## Question

An electron-multiplying register on a silicon image sensor receives a Poisson-distributed number of electrons with mean $L=$ 30 and has mean gain $g=$ 100. A comparator reports every output charge above $t=$ 4500 electrons. Let $Q$ be the probability of such a report. Starting from this setting, one item is changed at a time:

- **A.** The gain is raised by the factor 1.1.
- **B.** The mean input is raised by the factor 1.1.
- **C.** The Poisson input is replaced by exactly 30 electrons per reading.
- **D.** The mean input is lowered to 3 electrons.

For A to C, predict the sign and size of the change in $Q$. For D, predict the changes in relative width and skewness, and find the probability of an empty output. Reason first with the mean and width, then calculate with the full distribution.

## Premises and output distribution

Charge $x$ is counted in electrons and treated as continuous. In this high-gain model each input electron independently produces an output with density $e^{-x/g}/g$. The register adds no charge of its own, does not saturate, and is read without noise.

The convolution of $n$ such densities is the Erlang density

$$p_n(x)=\frac{x^{n-1}e^{-x/g}}{g^n(n-1)!},\qquad n\ge 1 .$$

With no input electron the output is zero, which is written $\delta(x)$ with its full unit weight at $x=0$. Weighting by the Poisson probabilities gives

$$p(x)=e^{-L}\delta(x)+\frac{e^{-L-x/g}}{x}\sum_{n=1}^{\infty}\frac{(Lx/g)^n}{n!\,(n-1)!}.$$

The modified Bessel function has the series $I_1(2\sqrt z)=\sum_{n\ge1}z^{n-1/2}/[n!(n-1)!]$. With $z=Lx/g$ the sum is therefore $\sqrt z\,I_1(2\sqrt z)$, and

$$p(x)=e^{-L}\delta(x)+e^{-L-x/g}\sqrt{\frac{L}{gx}}\;I_1\!\left(2\sqrt{\frac{Lx}{g}}\right).$$

**Mean, width and skewness.** One electron's output has the Laplace transform $1/(1+gs)$. For the Poisson sum $X$ of such outputs,

$$\ln\langle e^{-sX}\rangle=L\left(\frac{1}{1+gs}-1\right)=L\sum_{k\ge1}(-gs)^k,\qquad 0\le gs<1 .$$

Comparison with $\sum_k\kappa_k(-s)^k/k!$ gives the cumulants $\kappa_k=k!\,Lg^k$. Hence

$$m=gL,\qquad \sigma=g\sqrt{2L},\qquad \frac{\sigma}{m}=\sqrt{\frac2L},\qquad \gamma=\frac{\kappa_3}{\sigma^3}=\frac{3}{\sqrt{2L}} .$$

The standardised cumulants $\kappa_k/\sigma^k=k!\,2^{-k/2}L^{1-k/2}$ vanish for every $k\ge3$ as $L\to\infty$. The standardised output then tends to a normal distribution. This supports a first estimate through the distance of the threshold from the mean:

$$k_t=\frac{t-m}{\sigma},\qquad Q_{\rm G}=\tfrac12\,\mathrm{erfc}\!\left(\frac{k_t}{\sqrt2}\right).$$

**Full tail.** The substitution $x=gw^2$ removes the square root from the density:

$$Q=2\sqrt L\,e^{-L}\int_{\sqrt{t/g}}^{\infty}e^{-w^2}I_1(2\sqrt L\,w)\,dw .$$

**Starting values.** The mean output is 3000 electrons and the standard deviation is 774.6 electrons. The skewness is 0.387. The threshold lies 1.94 standard deviations above the mean. The estimate is $Q_{\rm G}=$ 0.0264, and the full distribution gives $Q=$ 0.0360.

## A. Higher gain

**Reasoning.** Every output is stretched by the same factor, so the mean and the standard deviation both grow by 1.1. The relative width and the skewness do not contain $g$ and stay as they were. The fixed threshold now lies fewer standard deviations above the mean, 1.41 instead of 1.94, so $Q$ must rise. The normal estimate predicts a rise by the factor 3.01.

**Calculation.** In the tail integral the gain enters through the lower limit alone, which moves down. The result is $Q=$ 0.0870, a rise by the factor 2.42. The sign is as predicted, and the normal estimate overstates the factor.

## B. Higher mean input

**Reasoning.** The mean output again grows by 1.1, but the standard deviation grows by the square root of this factor, 1.05. The threshold is now 1.48 standard deviations above the mean. The normal estimate therefore predicts that $Q$ rises, but less than in A: the mean has moved equally far, while the distribution has widened less. The predicted factor is 2.64.

**Calculation.** The full distribution gives $Q=$ 0.0778, a rise by the factor 2.16. Again the sign is right and the estimated factor is too large.

**Why A exceeds B.** The comparison can be made for small changes without the normal estimate. Put $u=t/g$. Repeated integration by parts gives the tail for exactly $n$ electrons,

$$S_n(u)=e^{-u}\sum_{j=0}^{n-1}\frac{u^j}{j!},\qquad S_{n+1}-S_n=e^{-u}\frac{u^n}{n!}.$$

The derivative of the Poisson probability $P_n=e^{-L}L^n/n!$ with respect to $L$ is $P_{n-1}-P_n$, with $P_{-1}=0$. Therefore

$$\frac{\partial Q}{\partial L}=\sum_{n\ge0}P_n\,(S_{n+1}-S_n)=e^{-L-u}I_0(2\sqrt{Lu}) .$$

A change of gain shifts the lower limit, so

$$\frac{\partial Q}{\partial\ln g}=t\,p(t)=e^{-L-u}\sqrt{Lu}\;I_1(2\sqrt{Lu}) .$$

For equal small relative changes, the effect of gain divided by the effect of input is

$$\rho=\frac{\partial Q/\partial\ln g}{\partial Q/\partial\ln L}=\sqrt{\frac uL}\;\frac{I_1(2\sqrt{Lu})}{I_0(2\sqrt{Lu})} .$$

At the starting point $\rho=$ 1.22, so gain has the larger effect. The normal estimate gives $2t/(t+m)=$ 1.20 for the same ratio, because $\partial k_t/\partial\ln g=-t/\sigma$ and $\partial k_t/\partial\ln L=-(t+m)/(2\sigma)$.

The order depends on the threshold. At $t=m$ the ratio becomes $I_1(2L)/I_0(2L)$. This is below 1, since

$$I_0(z)-I_1(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}(1-\cos\theta)\,d\theta>0 .$$

With the threshold at the mean output, a small relative increase in input therefore raises $Q$ more than the same relative increase in gain.

## C. A fixed number of input electrons

**Reasoning.** The variance $2g^2L$ has two equal parts. Random multiplication contributes $g^2$ per electron, hence $g^2L$ on average; random arrival contributes $g^2$ times the Poisson variance $L$. Fixing the number removes the second part. The mean stays, and the standard deviation falls by $\sqrt2$ to 547.7 electrons. The threshold lies above the mean, and its distance from the mean grows to 2.74 standard deviations. The normal estimate therefore predicts that $Q$ falls, being multiplied by 0.117.

**Calculation.** The Erlang tail $S_n(t/g)$ with $n=$ 30 gives $Q=$ 0.00734. The starting value is multiplied by 0.204. The fall has the predicted sign but is weaker than the normal estimate.

## D. A much lower mean input

**Reasoning.** Both $\sigma/m$ and $\gamma$ vary as $L^{-1/2}$. Lowering the mean input by the factor 10 therefore raises both by the factor 3.16. The distribution moves away from the normal limit. Empty outputs become more frequent, because the probability of no input electron is $e^{-L}$. Raising the gain cannot undo any of these changes, as none of the three expressions contains $g$.

**Calculation.**

| Quantity | Start | After D |
|---|---:|---:|
| Relative width $\sigma/m$ | 0.258 | 0.816 |
| Skewness $\gamma$ | 0.387 | 1.22 |
| Probability of an empty output | 9.36 × 10⁻¹⁴ | 0.0498 |

A normal distribution with the same mean and variance would place the probability $\tfrac12\mathrm{erfc}(\sqrt L/2)$ at negative charge. After D this is 0.110, whereas the model's output is never negative. The normal estimate then assigns more probability to impossible outputs than the model assigns to empty ones.

## Summary for the fixed threshold

| Case | Mean output | Standard deviation | $Q_{\rm G}$ | $Q$ |
|---|---:|---:|---:|---:|
| Start | 3000 | 774.6 | 0.0264 | 0.0360 |
| A: higher gain | 3300 | 852.1 | 0.0795 | 0.0870 |
| B: higher input | 3300 | 812.4 | 0.0698 | 0.0778 |
| C: fixed input number | 3000 | 547.7 | 0.00308 | 0.00734 |

In all four rows the normal estimate lies below the full result. It nevertheless gives the correct sign for each change and the correct order $Q_{\rm A}>Q_{\rm B}>Q_{\rm start}>Q_{\rm C}$.

Cases A to C are compared with the start through the full probability $Q$ as the threshold varies. The start has $L=$ 30 and $g=$ 100; A raises only $g$ and B only $L$ by the factor 1.1, while C fixes the input at 30 electrons. With the threshold at the starting mean output, A nearly coincides with B and C with the start; towards higher thresholds each pair separates, and C falls most steeply.

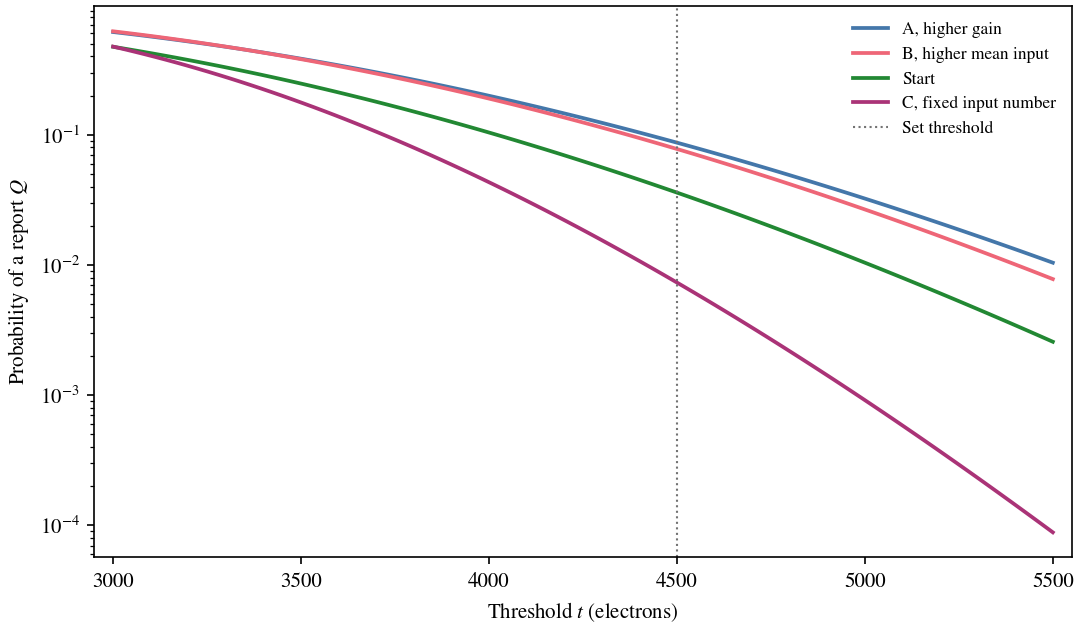

